# When a diamond sphere helps copper conduct heat

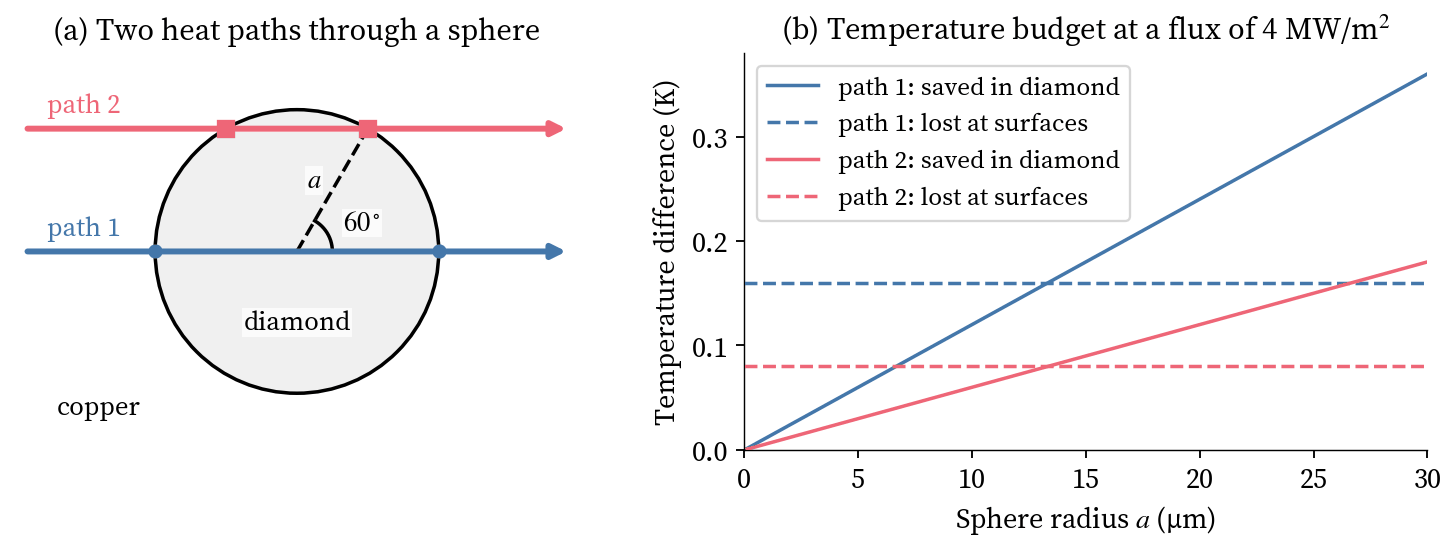

1. **Path 2 has the shorter stretch of diamond.** In (a), the distance between the squares is half that between the circles. Diamond (1000 W/mK) needs a smaller temperature difference than copper (400 W/mK) to carry the same flux. The saving grows with the length crossed, so in (b) the solid salmon line has half the slope of the solid blue one.

2. **Each path pays at two surfaces, whatever the radius.** The dashed lines are therefore flat. The blue one lies at 0.16 K, or 0.08 K per crossing. Dividing the flux by this drop gives the interface conductance: $4/0.08 = 50$ MW/m²K.

3. **Path 2 also pays half as much.** The dashed radius in (a) is normal to the surface, and path 2 meets it at 60°. The same heat spreads over twice the surface area, so the flux through the surface, and with it the temperature drop, is halved.

4. **Both paths break even at one radius.** Find where each solid line meets the dashed line of its own colour, then read down to the axis. At any other angle $\theta$ to the normal, saving and loss both scale with $\cos\theta$, so the radius is again the same. A sphere of this size leaves the heat flow in the surrounding copper undisturbed.

5. **That radius separates gain from loss.** Larger spheres draw heat paths in and smaller ones push them aside, so away from this radius the straight-path budget is only a guide. The sign it gives is nevertheless right: within ordinary heat conduction, equal spheres above this radius raise the composite's conductivity and smaller ones lower it, at any packing.

6. **A crossing of unlike colours shows what a better bond would do.** Doubling the interface conductance would halve the blue loss, bringing it down to the present salmon dashed line. The solid blue line meets that level at the new threshold radius, half the old one. The bond is the least certain input here, so the threshold belongs to these data, not to every diamond–copper composite.